Variance reduction in mixed deterministic-stochastic density functional theory

Conventions

The Kohn–Sham Hamiltonian H is a real symmetric matrix on a finite grid of points r, whose vectors |r⟩ form an orthonormal basis. Its eigenvalues are ε₁ ≤ ε₂ ≤ …, with real orthonormal eigenvectors φᵢ. The occupation at temperature T and chemical potential μ is

f(ε) = 1/(1 + exp[(ε − μ)/kT]),

with k the Boltzmann constant and fᵢ = f(εᵢ). As matrices, f means f(H) and √f means its positive square root. H, μ and T are held fixed, so every mean E[…] and variance Var refers to an evaluation at a given potential. Problems 1 to 5 count one spin direction.

The quantities sought are the density, written as the occupation per grid point, and a trace:

n(r) = ⟨r|f|r⟩,   X = Tr A,   A = f(H)O(H).

O is a real function, so A is real and symmetric, with eigenvalues aᵢ = fᵢOᵢ, where Oᵢ = O(εᵢ). The choice O = 1 gives the electron number, and O(ε) = ε gives the band energy.

The deterministic orbitals ψ₁, …, ψ_M are real and orthonormal. They define the projectors

P = Σₘ |ψₘ⟩⟨ψₘ|,   Q = 1 − P,

with Q² = Q and PQ = 0. The real random vectors χ₁, …, χ_I are drawn independently of each other and of the orbitals, and each obeys E[|χ⟩⟨χ|] = 1. The case M = 0, Q = 1 is called purely stochastic.

Problem 1. The mixed estimators are unbiased

Define

n_est(r) = Σₘ ⟨r|√f|ψₘ⟩² + (1/I) Σₛ ⟨r|√f Q|χₛ⟩²,   (1)

X_est = Σₘ ⟨ψₘ|A|ψₘ⟩ + (1/I) Σₛ ⟨χₛ|QAQ|χₛ⟩,   (2)

where m runs from 1 to M and s from 1 to I. Show that their means are n(r) and X for any orthonormal set ψₘ.

Solution

Since √f is symmetric, the first sum in (1) is

Σₘ ⟨r|√f|ψₘ⟩⟨ψₘ|√f|r⟩ = ⟨r|√f P √f|r⟩.

Each term of the second sum has the mean

⟨r|√f Q E[|χ⟩⟨χ|] Q √f|r⟩ = ⟨r|√f Q √f|r⟩ ≡ n_Q(r).   (3)

The average of I such terms has the same mean. Adding the two parts gives

E[n_est(r)] = ⟨r|√f (P + Q) √f|r⟩ = n(r).

For any matrix B, E[⟨χ|B|χ⟩] = Tr(B E[|χ⟩⟨χ|]) = Tr B. Cyclic invariance of the trace and Q² = Q then give

E[X_est] = Tr(PA) + Tr(QAQ) = Tr(PA) + Tr(QA) = X.

Neither proof requires P to commute with H. The orbitals therefore need not be eigenstates, provided that √f is applied to them as a matrix and that Q acts on χ before √f does.

Problem 2. The variance for Gaussian vectors

From here on, the components of each χ are independent real Gaussian numbers of mean 0 and variance 1.

(a) Find the variances of X_est and n_est(r).

(b) Show that neither exceeds its purely stochastic value at the same I, whatever orthonormal set is used.

Solution

(a) The deterministic sums do not fluctuate. The matrix B = QAQ is real and symmetric, so it has real eigenvalues bⱼ and orthonormal eigenvectors vⱼ. The probability density of χ is proportional to exp(−⟨χ|χ⟩/2) and is unchanged by an orthogonal change of basis. The components zⱼ = ⟨vⱼ|χ⟩ are thus again independent standard Gaussian numbers, and

⟨χ|B|χ⟩ = Σⱼ bⱼ zⱼ².

The Gaussian moments E[z²] = 1 and E[z⁴] = 3 give Var(z²) = 2. Variances of independent terms add, so one vector gives the variance 2 Σⱼ bⱼ² = 2 Tr B². Averaging over I independent vectors divides this by I:

Var X_est = (2/I) Tr[(QAQ)²].   (4)

The amplitude ⟨r|√f Q|χ⟩ is a linear combination of Gaussian numbers. It is therefore Gaussian, with mean 0 and, by (3), variance n_Q(r). Its square has the variance 2 n_Q(r)², and

Var n_est(r) = (2/I) n_Q(r)².   (5)

(b) Write A = PAP + PAQ + QAP + QAQ, square it and take the trace. Since PQ = 0, the terms that remain are

Tr A² = Tr[(PAP)²] + 2 Tr(PAQAP) + Tr[(QAQ)²].   (6)

The first term is the sum of the squared elements of PAP. The second is twice the sum of the squared elements of QAP. Both are non-negative, so Tr[(QAQ)²] ≤ Tr A², and (4) is at most the purely stochastic value (2/I) Tr A².

For the density, n_Q(r) is the squared length of the vector Q√f|r⟩, while n(r) is the squared length of √f|r⟩. A projection does not lengthen a vector, so 0 ≤ n_Q(r) ≤ n(r). Hence (5) is at most (2/I) n(r)².

Problem 3. Eigenstates as deterministic orbitals

(a) Evaluate (1), (4) and (5) when the deterministic orbitals are the M lowest eigenstates.

(b) Replace one of them, φⱼ with j ≤ M, by cos θ φⱼ + sin θ φₗ with l > M. Find the new variance of X_est.

Solution

(a) Now √f φᵢ = √fᵢ φᵢ, and Q is the sum of |φᵢ⟩⟨φᵢ| over i > M, the states excluded from the deterministic set. Equation (1) becomes

n_est(r) = Σ(i ≤ M) fᵢ φᵢ(r)² + (1/I) Σₛ ⟨r|√f Q|χₛ⟩².

The matrix QAQ is diagonal in the eigenbasis of H. Its eigenvalues are 0 for i ≤ M and fᵢOᵢ for i > M. Equation (4) gives the central result,

Var X_est = (2/I) Σ(i > M) fᵢ² Oᵢ².   (7)

Moving state i into the deterministic set thus removes (2/I) fᵢ²Oᵢ² from the variance and leaves the other terms unchanged. For the electron number the lowest states remove the most, because f decreases with energy.

Equation (5) holds with

n_Q(r) = Σ(i > M) fᵢ φᵢ(r)².   (8)

The standard deviation of the density is √(2/I) times the density carried by the excluded states.

(b) The new set is still orthonormal, so the estimators remain unbiased by Problem 1. The range of Q is spanned by the φᵢ with i > M and i ≠ l, together with

v = −sin θ φⱼ + cos θ φₗ.

A has no matrix element between v and these φᵢ, and ⟨v|A|v⟩ = aⱼ sin²θ + aₗ cos²θ. QAQ is therefore diagonal in this basis, and

Var X_est = (2/I) [(aⱼ sin²θ + aₗ cos²θ)² + Σ(i > M, i ≠ l) aᵢ²].   (9)

For O = 1 all aᵢ = fᵢ are positive, so the variance is at least (2/I) fⱼ² sin⁴θ, however small the occupations of the excluded states are. The error in the orbital leaves the mean unchanged and sets a floor under the variance.

Problem 4. Exponential decay with the cut

Take as a premise that sums over levels are replaced by integrals over the density of states g(ε) = C√ε, for 0 ≤ ε < ∞, with C constant. All eigenstates below a cut ε_c are deterministic. Let O(ε) = εᵖ with p ≥ 0, and define

u = ε/kT,   u_c = ε_c/kT,   η = μ/kT,
x = u_c − η,   G = C (kT)^(3/2),   q = 2p + 1/2.

Thus x is the height of the cut above μ in units of kT.

(a) Express M and the variance through u_c, and evaluate the purely stochastic variance.

(b) Bound the variance from both sides and find its form for large x.

Solution

(a) Integrating g up to the cut gives

M = (2/3) G u_c^(3/2).   (10)

Equation (7) becomes

Var X_est = (2/I) G (kT)^(2p) Jₚ(u_c),   (11)

Jₚ(u_c) = ∫ u^q du/(exp(u − η) + 1)², from u_c to ∞.

Define the Fermi–Dirac integrals by

Fⱼ(η) = [1/Γ(j + 1)] ∫ uʲ du/(exp(u − η) + 1), from 0 to ∞.

Differentiating the occupation gives df/du = −f(1 − f), that is, f² = f + df/du. Insert this in Jₚ(0) and integrate the second term by parts. The boundary terms vanish because q > 0, and qΓ(q) = Γ(q + 1), so

Jₚ(0) = Γ(q + 1) [F_q(η) − F_(q−1)(η)].   (12)

(b) Put u = u_c + t with t ≥ 0. The occupation is

f = exp(−x − t)/[1 + exp(−x − t)].

Its denominator lies between 1 and 1 + exp(−x). From 1 ≤ 1 + t/u_c ≤ exp(t/u_c) it also follows that

u_c^q ≤ u^q ≤ u_c^q exp(qt/u_c).

For a lower bound take the largest denominator and the smallest power. The remaining integral of exp(−2t) is 1/2. For an upper bound take the smallest denominator and the largest power. The integral of exp[−(2 − q/u_c)t] is 1/(2 − q/u_c), provided that u_c > q/2. The ratio

Rₚ = Jₚ(u_c)/[(1/2) u_c^q exp(−2x)]

therefore obeys

1/[1 + exp(−x)]² ≤ Rₚ ≤ 1/[1 − q/(2u_c)].   (13)

Both bounds tend to 1 as the cut rises at fixed μ and T. With G√u_c = g(ε_c) kT, equation (11) reads

Var X_est = (Rₚ/I) g(ε_c) kT ε_c^(2p) exp[−2(ε_c − μ)/kT],   (14)

with Rₚ → 1. The variance vanishes as exp(−2x) times a power of the cut energy, and the standard deviation as exp(−x) times a power. By comparison, the standard deviation falls with the number of random vectors as 1/√I.

Problem 5. Dividing a fixed amount of work

Assume a cost model in which one random vector costs one unit and one deterministic orbital costs w units. The budget is W = wM + I. Treat M and I as continuous, and use the density of states of Problem 4. Which M minimises the variance of the electron number?

Solution

Let S(M) = G J₀(u_c) be the integral of g f² above the cut, and let f_c = f(ε_c). Raising the cut by dε_c adds g dε_c orbitals and removes f_c² g dε_c from S, so dS/dM = −f_c². The variance at fixed budget is

V(M) = 2S/(W − wM),   0 ≤ M < W/w.

Its logarithmic derivative is

d ln V/dM = −f_c²/S + w/I = [w f_c²/(S I)] [L(M) − W/w],

where

L(M) = M + S/f_c².

The factor in front of the last bracket is positive, so V falls where L < W/w and rises where L > W/w. Furthermore,

dL/dM = 1 − 1 − (2S/f_c³) df_c/dM > 0,

because the occupation at the cut decreases as M grows. L is increasing, and there are two cases, separated by the budget

W₀ = w L(0) = w G J₀(0)/f(0)²,   (15)

where f(0) = 1/(exp(−η) + 1) is the occupation at ε = 0.

If W ≤ W₀, V increases with M, and the purely stochastic choice M = 0 is best.

If W > W₀, V first falls. Since L(M) > M, the function L reaches W/w before the budget is used up by orbitals. There is then a single minimum, at

M + S/f_c² = W/w,   that is,   I = wS/f_c².   (16)

Problem 6. Hydrogen plasma at the Fermi temperature

A periodic cell of volume Ω holds Nₑ = 256 electrons and as many protons. The mass density is ρ = 1 g/cm³, the mass per atom is m_H = 1.008 amu, and the temperature is T = Θ ε_F/k with Θ = 1, where ε_F is the Fermi energy.

Assume the following model. The hydrogen is fully ionised, the protons are spread into a uniform background, and the electrons are unpolarised and non-relativistic. The constant potential is taken as the zero of energy, so H is the kinetic energy. Its levels are treated as a continuum, as in Problem 4. All results below belong to this model.

(a) Find ε_F, T, μ and the kinetic energy U.

(b) For I = 32 random vectors, find the relative standard deviations of the electron number, of U and of the local density. Do so for M = 0 and for cuts at x = 2, 4 and 6. Compare the last case with (13).

(c) With an assumed cost ratio w = 4, find the best division of the budgets W = 256 and W = 4096 for the electron number.

Solution

(a) Counting plane waves in the cell gives Ω(2mₑε)^(3/2)/(6π²ħ³) states per spin below the energy ε, where mₑ is the electron mass. The derivative of this count has the form C√ε. Setting the count equal to Nₑ/2 at ε_F gives

ε_F = ħ²(3π²nₑ)^(2/3)/(2mₑ),   G = (3/4) Nₑ Θ^(3/2),

with nₑ = Nₑ/Ω = ρ/m_H = 5.97 × 10²³ cm⁻³. Hence ε_F = 25.9 eV, T = 3.00 × 10⁵ K and G = 192.

Both spin directions together hold Nₑ = 2G Γ(3/2) F_(1/2)(η) electrons. The chemical potential therefore follows from

F_(1/2)(η) = 4/(3√π Θ^(3/2)).

The root is η = −0.0215, so μ = −0.555 eV. The kinetic energy is

U = 2G kT Γ(5/2) F_(3/2)(η),

which is 43.9 eV per electron.

(b) The same orbitals and random vectors serve both spin directions. Each total is then twice the estimate for one spin, and its variance is four times (11). With p = 0 and p = 1,

σ_N = √(8G J₀(u_c)/I),   σ_U = kT √(8G J₁(u_c)/I).

The real eigenstates are the constant function and the cosine and sine combinations of opposite plane waves. The two members of a pair have the same energy and lie on the same side of the cut, and their squares add to a constant. By (8), n_Q is uniform. Equation (5) then gives

σₙ/n = √(2/I) Φ,

where Φ = n_Q/n is the fraction of the electrons above the cut:

Φ = (2G/Nₑ) ∫ √u du/(exp(u − η) + 1), from u_c to ∞.

Equation (12) supplies the first row below, and numerical integration with u_c = η + x supplies the others. M is taken from (10) and rounded.

Cut | M | σ_N/Nₑ (%) | σ_U/U (%) | σₙ/n (%)
none | 0 | 1.00 | 0.701 | 25
x = 2 | 356 | 0.299 | 0.461 | 8.16
x = 4 | 1016 | 0.0503 | 0.135 | 1.51
x = 6 | 1871 | 0.00755 | 0.0290 | 0.245

The three cuts divide the variance of the electron number by J₀(0)/J₀(u_c) = 11.3, 398 and 1.77 × 10⁴. They divide that of the kinetic energy by J₁(0)/J₁(u_c) = 2.32, 27.1 and 584. The energy gains less at each cut, because the factor ε² in its variance gives more weight to the states above the cut. These factors depend on η and x, and hence on Θ and x, but not on Nₑ or I.

At x = 6 the integrals give R₀ = 1.037 and R₁ = 1.233. The lower bound in (13) is 0.9951 for both, and the upper bounds are 1.044 and 1.264. Both ratios lie within their bounds. At this cut, four times (14), with R₀ set to 1, gives the variance σ_N² of the electron number to better than one part in twenty.

The relative standard deviations of the local density, the kinetic energy and the electron number are plotted against the height x of the cut, for Nₑ = 256, Θ = 1 and I = 32. At large x all three fall as exp(−x) times a power of the cut energy, and the curve for the electron number merges with the form obtained from (14) with R₀ = 1. The kinetic energy starts with the smallest relative error but gains more slowly, so its curve crosses that of the electron number.

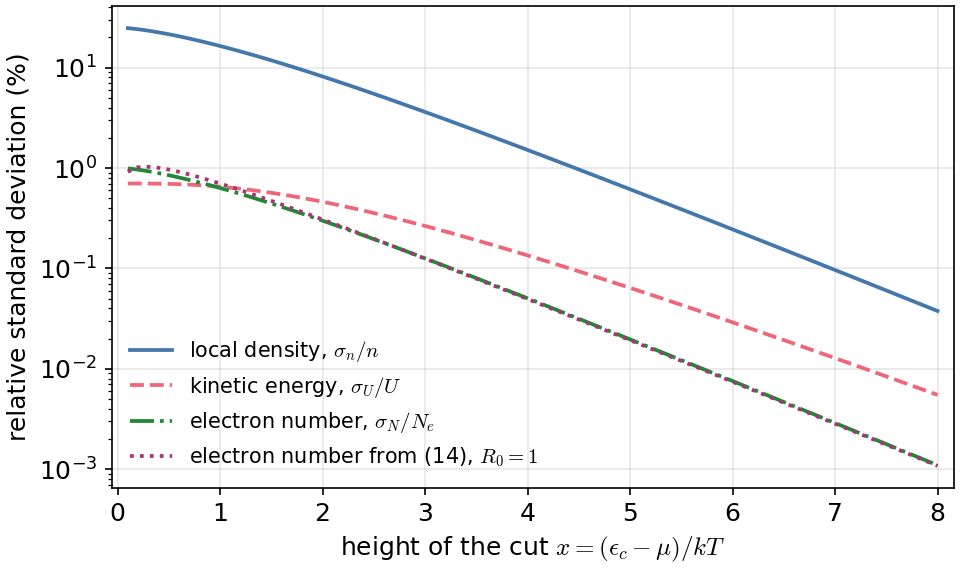

(c) Equation (15) gives W₀ = 433. The budget W = 256 lies below this threshold and is best spent entirely on random vectors.

The budget W = 4096 lies above it. Solving (16) puts the cut at x = 3.50, that is, at ε_c = 89.9 eV, with M = 829 deterministic orbitals and I = 780 random vectors after rounding. The relative standard deviation of the electron number is then 0.0163 %, against 0.0888 % when the whole budget goes to random vectors. At equal work, and with the same mean, the mixed estimator lowers the variance of the electron number in the model plasma by a factor of 29.8.